# Quantum defects of a Rydberg electron on a dipolar core

## The model and the result

In a Rydberg state, one electron of an atom or molecule occupies a large orbit around the remaining ion, which is called the core. Its energy, measured from the ionisation limit, is written as

$$E=-\frac{Z^2}{2(n-\mu)^2}. \tag{1}$$

Here $Z$ is the core charge, $n$ is the principal quantum number and $\mu$ is the **quantum defect**. A pure Coulomb field has $\mu=0$, and a positive defect means tighter binding. We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The unit of energy is then the hartree, 27.21 eV, and the unit of dipole moment is $ea_0$, or 2.542 debye.

The model core is infinitely heavy and has a fixed orientation. It consists of a point charge $Z>0$ and a point dipole $D\ge0$, both at the origin, with the dipole along $+z$. Spin is omitted. With $\theta$ measured from the $z$ axis, the Hamiltonian of the electron is

$$H=-\frac12\nabla^2-\frac Zr-\frac{D\cos\theta}{r^2}. \tag{2}$$

A bound state must be normalisable and have finite kinetic energy.

Since $H$ is symmetric about $z$, the angular momentum $m$ about that axis is conserved. The states $\pm m$ have equal energies, so we label them by $\lambda=|m|$. The label $l\ge\lambda$ is the orbital angular momentum that a state has as $D\to0$. A pair $(l,\lambda)$ defines a **channel**, which holds the series of levels $n=l+1,\,l+2,\dots$

We shall show that the dipole replaces $l$ by an effective angular momentum $l^*$, with $\mu=l-l^*$, and that to second order in $D$

$$\mu=-\frac{2D^2\,[\,l(l+1)-3\lambda^2\,]}{l(l+1)(2l-1)(2l+1)(2l+3)}\qquad(l\ge1), \tag{3}$$

while $\mu=2D^2/3$ for $l=0$. In the lowest channel, $l=\lambda=0$, the number $l^*$ turns complex above a critical dipole $D_c$ of 0.639 atomic units.

Route 1 separates the variables of the full problem. Route 2 perturbs the hydrogen-like atom and finds $D_c$ from the stability of the energy.

### An angular identity used by both routes

Let $Y_l$ be the normalised spherical harmonic at the chosen $m$. It obeys $L^2Y_l=l(l+1)Y_l$, where $L^2$ is the squared angular momentum, and the standard recursion

$$\cos\theta\,Y_l=a_{l+1}Y_{l+1}+a_lY_{l-1},\qquad a_l^2=\frac{l^2-\lambda^2}{(2l-1)(2l+1)}. \tag{4}$$

The dipole therefore couples each $l$ to its two neighbours. Both routes lead to the combination

$$S=\frac{a_{l+1}^2}{l+1}-\frac{a_l^2}{l}.$$

For $l\ge1$, put the two terms over a common denominator and collect the parts with and without $\lambda^2$:

$$S=\frac{(l+1)(2l-1)-l(2l+3)}{(2l-1)(2l+1)(2l+3)}+\lambda^2\,\frac{(l+1)(2l+3)-l(2l-1)}{l(l+1)(2l-1)(2l+1)(2l+3)}.$$

The numerators are $-(2l+1)$ and $3(2l+1)$, so

$$S=-\frac{l(l+1)-3\lambda^2}{l(l+1)(2l-1)(2l+3)}. \tag{5}$$

For $l=0$ there is no lower neighbour. The term in $a_l$ is then absent, here and below, and $S=a_1^2=1/3$.

## Route 1: separation of variables

### Step 1. Absorb the dipole into the centrifugal term

In spherical coordinates, (2) reads

$$H=-\frac{1}{2r}\frac{\partial^2}{\partial r^2}\,r+\frac{L^2-2D\cos\theta}{2r^2}-\frac Zr.$$

The dipole and centrifugal terms share the factor $1/r^2$, and the operator in their common numerator acts on the angles alone. We can therefore write $\psi=u(r)\,\Theta/r$, where the angular function $\Theta$ satisfies

$$(L^2-2D\cos\theta)\,\Theta=A\,\Theta,\qquad A\equiv l^*(l^*+1). \tag{6}$$

At fixed $\lambda$ this is a Sturm–Liouville problem with simple eigenvalues. They do not cross as $D$ grows, so each keeps the label $l$ of its starting value $l(l+1)$. The radial equation is

$$-\frac12u''+\left[\frac{l^*(l^*+1)}{2r^2}-\frac Zr\right]u=Eu. \tag{7}$$

This is the Coulomb radial equation with $l^*$ in place of $l$.

### Step 2. Quantise the radial motion

Suppose $A>-1/4$. Near the origin, the solutions of (7) behave as $r^{1/2\pm s}$ with $s=\sqrt{A+1/4}$. The kinetic energy contains the integral $\int r^{-1\pm2s}\,dr$, which converges at the origin for the upper sign and diverges for the lower. Hence $u\sim r^{l^*+1}$ with

$$l^*=-\frac12+\sqrt{A+\frac14}. \tag{8}$$

Put $E=-\kappa^2/2$, $\xi=2\kappa r$ and $u=r^{l^*+1}e^{-\kappa r}F(\xi)$. Equation (7) becomes Kummer's equation,

$$\xi F''+(2l^*+2-\xi)F'-\left(l^*+1-\frac Z\kappa\right)F=0.$$

Its regular solution grows as $e^{\xi}$ times a power of $\xi$ unless its series terminates. A normalisable state thus requires $l^*+1-Z/\kappa=-n_r$, where $n_r=0,1,2,\dots$ counts the radial nodes. The energy is $E=-Z^2/[2(n_r+l^*+1)^2]$. With $n=n_r+l+1$, comparison with (1) gives

$$\mu=l-l^*. \tag{9}$$

No expansion in $D$ has been made. Equation (6) contains neither $n$ nor $Z$, so one defect describes the whole series of a channel.

### Step 3. Expand for a small dipole

Treat $-2D\cos\theta$ as a perturbation of $L^2$ in (6). By (4) it has no diagonal element, so the first-order shift vanishes. Its elements to $l+1$ and $l-1$ are $-2Da_{l+1}$ and $-2Da_l$. The corresponding differences of unperturbed eigenvalues are $-2(l+1)$ and $2l$. Second-order perturbation theory gives

$$A-l(l+1)=-\frac{4D^2a_{l+1}^2}{2(l+1)}+\frac{4D^2a_l^2}{2l}+O(D^4)=-2D^2S+O(D^4).$$

Odd powers are absent because the reflection $\theta\to\pi-\theta$ reverses the sign of $D$ and leaves the eigenvalues unchanged.

Inserting $l^*=l-\mu$ in the definition of $A$ gives $A-l(l+1)=-(2l+1)\mu+\mu^2$. Since $\mu^2$ is of order $D^4$,

$$\mu=\frac{2D^2S}{2l+1}+O(D^4). \tag{10}$$

With (5) this is (3). With $S=1/3$ it is the result for $l=0$.

### Step 4. Find where the effective angular momentum turns complex

If $A<-1/4$, equation (8) gives $l^*=-1/2+i|s|$. Near the origin the real radial solutions behave as $\sqrt r\,\cos(|s|\ln r+\text{const})$. They oscillate without end as $r\to0$, and none has finite kinetic energy.

The operator $L^2$ contains the non-negative term $\lambda^2/\sin^2\theta$, so the lowest eigenvalue of (6) belongs to $l=\lambda=0$. This channel reaches $-1/4$ first. To locate that point, expand $\Theta=\sum_j b_jY_j$ with $\lambda=0$ and set $A=-1/4$. Equations (4) and (6) give

$$\left(j+\tfrac12\right)^2b_j=2D\,(a_jb_{j-1}+a_{j+1}b_{j+1}). \tag{11}$$

The critical dipole is the smallest positive $D$ for which (11) has a nonzero solution. Keeping $j=0$ and $1$ leaves

$$\frac14b_0=\frac{2D}{\sqrt3}\,b_1,\qquad \frac94b_1=\frac{2D}{\sqrt3}\,b_0,$$

so that $D=3\sqrt3/8$, or 0.6495. By the Rayleigh–Ritz principle, each such truncation gives an upper bound on $D_c$. With twelve harmonics the value is 0.639315.

At the threshold, $l^*=-1/2$ and $\mu=1/2$. The lowest eigenvalue is a minimum over expectation values that are linear in $D$, so it is a concave function of $D$. It starts at zero and therefore stays below $-1/4$ for $D>D_c$.

The threshold $D_c$ belongs to this lowest channel. Because $|\cos\theta|\le1$, the min–max principle gives $A\ge l(l+1)-2D$ in any channel. Thus $l^*$ is real at least up to $D=(l+1/2)^2/2$, which is $49/8$ for f states ($l=3$).

## Route 2: perturbation of the hydrogen-like atom

Write $H=H_0+W$, where $H_0$ is the Coulomb Hamiltonian and $W=-D\cos\theta/r^2$. The unperturbed states are $\psi_l^{(0)}=R_{nl}(r)Y_l$, with energy $E_n=-Z^2/(2n^2)$. All values of $l$ in the shell $n$ share this energy, so degenerate perturbation theory is required.

### Step 1. Find the radial matrix elements

Attach the radial function $R_{nl}$ to a different harmonic $Y_{l'}$ and apply $H_0$. The radial equation for $R_{nl}$ cancels everything but the change in the centrifugal term:

$$(H_0-E_n)\,R_{nl}Y_{l'}=\frac{l'(l'+1)-l(l+1)}{2r^2}\,R_{nl}Y_{l'}. \tag{12}$$

Take the scalar product with $R_{nl'}Y_{l'}$. The left side vanishes, because $H_0$ is Hermitian and this state has energy $E_n$. Therefore

$$\langle nl'|r^{-2}|nl\rangle=0\qquad(l'\ne l). \tag{13}$$

For the diagonal element, use the hydrogen-like function $R_{nl}\propto\rho^le^{-\rho/2}L_k^p(\rho)$, where $\rho=2Zr/n$, $k=n-l-1$, $p=2l+1$ and $L_k^p$ is a Laguerre polynomial. Two standard integrals are

$$\int_0^\infty\rho^{p-1}e^{-\rho}(L_k^p)^2d\rho=\frac{(k+p)!}{k!\,p},\qquad \int_0^\infty\rho^{p+1}e^{-\rho}(L_k^p)^2d\rho=\frac{2n\,(k+p)!}{k!}.$$

The second is the normalisation integral. Their ratio, multiplied by $(2Z/n)^2$, is

$$\langle nl|r^{-2}|nl\rangle=\frac{2Z^2}{n^3(2l+1)}. \tag{14}$$

Every matrix element of $W$ within the shell now vanishes: for $l'\ne l$ by (13), and for $l'=l$ by (4). The shell does not split in first order.

### Step 2. Solve for the first-order wavefunction

The first-order correction obeys $(H_0-E_n)\psi_l^{(1)}=-W\psi_l^{(0)}$. By (4),

$$(H_0-E_n)\,\psi_l^{(1)}=\frac{D}{r^2}R_{nl}\,(a_{l+1}Y_{l+1}+a_lY_{l-1}).$$

Each term on the right has the form produced by (12). The factor in (12) is $(l+1)/r^2$ for $l'=l+1$ and $-l/r^2$ for $l'=l-1$. A solution is therefore

$$\psi_l^{(1)}=D\,R_{nl}\left(\frac{a_{l+1}}{l+1}Y_{l+1}-\frac{a_l}{l}Y_{l-1}\right). \tag{15}$$

Solving the differential equation directly takes the place of a sum over all other shells and the continuum. Any state of the shell $n$ may be added to (15). It has no effect on the next step, since $W$ vanishes within the shell.

### Step 3. Read off the energy and the defect

The second-order shifts are the eigenvalues of the matrix $\langle\psi_{l'}^{(0)}|W|\psi_l^{(1)}\rangle$. Each element contains the radial factor $\langle nl'|r^{-2}|nl\rangle$, so by (13) the matrix is diagonal. Equations (4), (14) and (15) give its diagonal elements:

$$\Delta E=-D^2\left(\frac{a_{l+1}^2}{l+1}-\frac{a_l^2}{l}\right)\langle nl|r^{-2}|nl\rangle=-\frac{Z^2}{n^3}\,\frac{2D^2S}{2l+1}. \tag{16}$$

Expanding the definition (1) to first order in $\mu$ gives $\Delta E=-Z^2\mu/n^3$. The factors $Z^2/n^3$ cancel in the comparison, leaving $\mu=2D^2S/(2l+1)$. With (5), this is again (3), and for $l=0$ it is $2D^2/3$.

If we now define $l^*=l-\mu$, then $l^*(l^*+1)=l(l+1)-2D^2S$ to second order. This agrees with the angular eigenvalue of Route 1.

### Step 4. Construct a positive solution without the charge

To find the threshold, consider the sum of the kinetic energy $T$ and the dipole energy:

$$Q_D[\psi]=\int\left(\frac12|\nabla\psi|^2-\frac{D\cos\theta}{r^2}|\psi|^2\right)d^3r.$$

Compress a normalised state by replacing $\psi(\mathbf r)$ with $\sigma^{3/2}\psi(\sigma\mathbf r)$. This multiplies $Q_D$ by $\sigma^2$ and the Coulomb energy by $\sigma$. If any state has $Q_D<0$, its energy tends to $-\infty$ as $\sigma$ grows. The atom then has no ground state.

The sign of $Q_D$ can be decided with a positive function $\phi=r^{-1/2}G(y)$, where $y=1+\cos\theta$, that solves $\tfrac12\nabla^2\phi+D\cos\theta\,\phi/r^2=0$. Substitution gives

$$-\frac{d}{dy}\left[y(2-y)\frac{dG}{dy}\right]+\frac14G-2D(y-1)G=0.$$

Insert the power series $G=\sum_k c_ky^k$, with $c_0=1$ and $c_{-1}=0$. Equating powers of $y$ gives

$$2(k+1)^2c_{k+1}=\left[\left(k+\tfrac12\right)^2+2D\right]c_k-2Dc_{k-1}.$$

In terms of the ratios $q_k=c_k/c_{k-1}$, the equation for $k=0$ is $q_1=1/8+D$. The others are

$$q_k=\frac{2D}{(k+\frac12)^2+2D-2(k+1)^2q_{k+1}}. \tag{17}$$

Start with a zero ratio at a large index and iterate downward. If $0\le q_{k+1}\le2D/(k+1)^2$, the denominator is at least $k^2+k+1/4-2D$. For $0<D\le9/8$ and $k\ge2$ this is at least $k^2$, so $0<q_k\le2D/k^2$ by induction.

Raising the starting index increases each ratio, so these bounded ratios converge. The resulting series converges for all $y$ and has positive coefficients. Hence $G$ is positive and increasing on $0\le y\le2$.

It remains to satisfy (17) at $k=1$ with $q_1=1/8+D$:

$$\left(\tfrac18+D\right)\left(\tfrac94+2D-8q_2\right)=2D. \tag{18}$$

Starting from $q_9=0$, the root is 0.639315. Call the limiting root $D_c$. The next step proves that it is the stability threshold.

### Step 5. Prove that the root separates stability from collapse

Write $\psi=\phi f$, with $f$ smooth and vanishing near the origin and at large $r$. Such functions approximate any state of finite kinetic energy. Integration by parts, with the equation for $\phi$, gives

$$Q_{D_c}[\psi]=\frac12\int\phi^2|\nabla f|^2\,d^3r\ge0.$$

**Below the threshold.** Since $Q_D$ is linear in $D$,

$$Q_D=\frac{D}{D_c}Q_{D_c}+\left(1-\frac D{D_c}\right)T\ge\left(1-\frac D{D_c}\right)T.$$

The energy is thus at least that of a Coulomb problem with a rescaled kinetic term: $E\ge-Z^2/[2(1-D/D_c)]$.

**Above the threshold.** Choose $f=g(t)$ with $t=(\ln r)/w$, where $g$ is a smooth real bump that vanishes outside a finite interval and $w>0$ sets its width. With $d\Omega$ the element of solid angle,

$$Q_D=\frac1{2w}\int g'^2dt\int G^2d\Omega-w\,(D-D_c)\int g^2dt\int G^2\cos\theta\,d\Omega.$$

The last integral is positive because $G$ increases with $\cos\theta$. For large $w$ the negative term dominates, so $Q_D<0$ and the energy has no lower bound.

The values of $D_c$ from (11) and (18) agree to one part in a million. The energy loses its lower bound at the same dipole at which $l^*$ turns complex, and the factor $r^{-1/2}$ in $\phi$ is $r^{l^*}$ at that point.

## Example: the nf series of a model process-gas molecule

As a model for the $n$f states of a heteronuclear diatomic process gas such as NO, take a core with $Z$ = 1 and an assumed dipole $D$ = 0.15 atomic units (0.381 debye). The numbers that follow belong to this model and are not data for NO.

For $l=3$, equation (3) reduces to

$$\mu=-\frac{(4-\lambda^2)\,D^2}{2\cdot5\cdot7\cdot9}. \tag{19}$$

The dipole raises the levels with $\lambda=0$ and $1$ and lowers the level with $\lambda=3$. For $\lambda=2$ the couplings to $l=2$ and $l=4$ cancel in second order.

To obtain the defects without expanding in $D$, write (6) as a matrix. By (4), its diagonal entries are $j(j+1)$, and the entries joining $j-1$ and $j$ are $-2Da_j$. We diagonalise it with twelve harmonics, starting at $j=\lambda$, and apply (8) and (9). The last column follows from (1) with these defects and $n$ = 4.

| $\lambda$ | $\mu$ from (19) | $\mu$ from the matrix | $E-E_n$ (meV) |
|---|---|---|---|
| 0 | −1.43 × 10⁻⁴ | −1.43 × 10⁻⁴ | 0.0607 |
| 1 | −1.07 × 10⁻⁴ | −1.07 × 10⁻⁴ | 0.0455 |
| 2 | 0 | 4.06 × 10⁻⁸ | −1.72 × 10⁻⁵ |
| 3 | 1.79 × 10⁻⁴ | 1.79 × 10⁻⁴ | −0.0759 |

For $\lambda=0$, $1$ and $3$ the two defects agree within one part in a thousand. By (16) and (19), the second-order separation of the levels $\lambda=0$ and $\lambda=3$ is $Z^2D^2/(70n^3)$. For this shell it is 0.137 meV.

Now take a strongly dipolar core, with an assumed $D$ = 0.6, just below $D_c$. In the channel $l=3$, $\lambda=0$, the matrix gives a defect of −0.00229, and (19) gives −0.00229. These agree within one per cent. In the channel $l=0$, the matrix gives 0.333, which exceeds the second-order value of 0.240 and lies below the threshold value of $1/2$.

The quantum defect $\mu$ of the channel $l=\lambda=0$, which depends on neither $n$ nor $Z$, is plotted from $D=0$ to the critical dipole $D_c$ = 0.639 atomic units at the right edge, with the core at $D$ = 0.6 marked. The matrix result follows the second-order form $2D^2/3$ for small dipoles and then rises above it. Because of the square root in (8), it climbs steeply to $1/2$ at $D_c$, where the second-order form gives only 0.272.

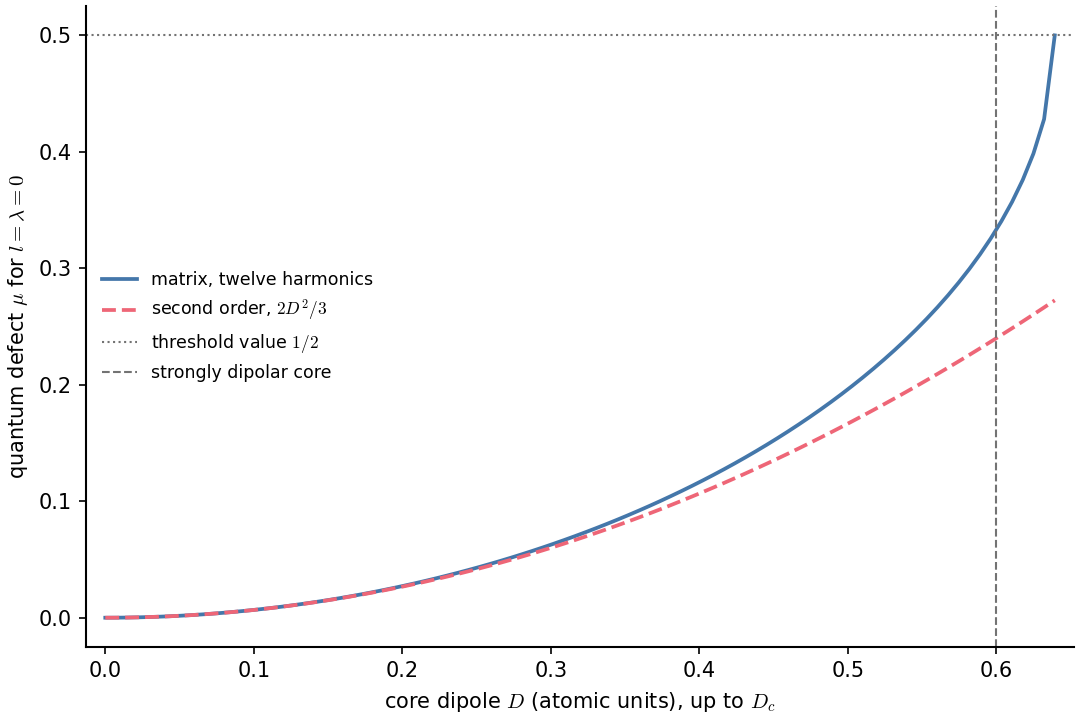

## What each route assumes

**Both routes** start from Hamiltonian (2): one nonrelativistic, spinless electron in the field of a point charge and a point dipole. The core does not rotate, vibrate or polarise, and the potential keeps its form down to $r=0$. Both require finite kinetic energy, and both use the recursion (4).

**Route 1** assumes that the angle-dependent part of the potential falls as $1/r^2$, so that it can join the centrifugal term. The relation $\mu=l-l^*$ then holds for any $D$ in each channel with $A>-1/4$. For $D<D_c$ this covers all channels. Formula (3) adds an expansion about $D=0$, with a remainder of order $D^4$. The threshold is defined by the reality of $l^*$ and computed in a finite basis of harmonics.

**Route 2** does not assume that the perturbed wavefunction separates. For the defect, it assumes the degenerate Coulomb spectrum and an expansion to second order in $D$ at fixed $n$. The $1/r^2$ form enters through (12), which both removes the first-order splitting and supplies the first-order wavefunction. For the threshold, it uses no expansion in $D$. It rests on the variational principle, on the scaling of the energy terms under compression, and on the positive function $\phi$ computed from (17) and (18). The charge $Z$ enters neither (11) nor (18), so both routes give a critical dipole that is independent of the core charge.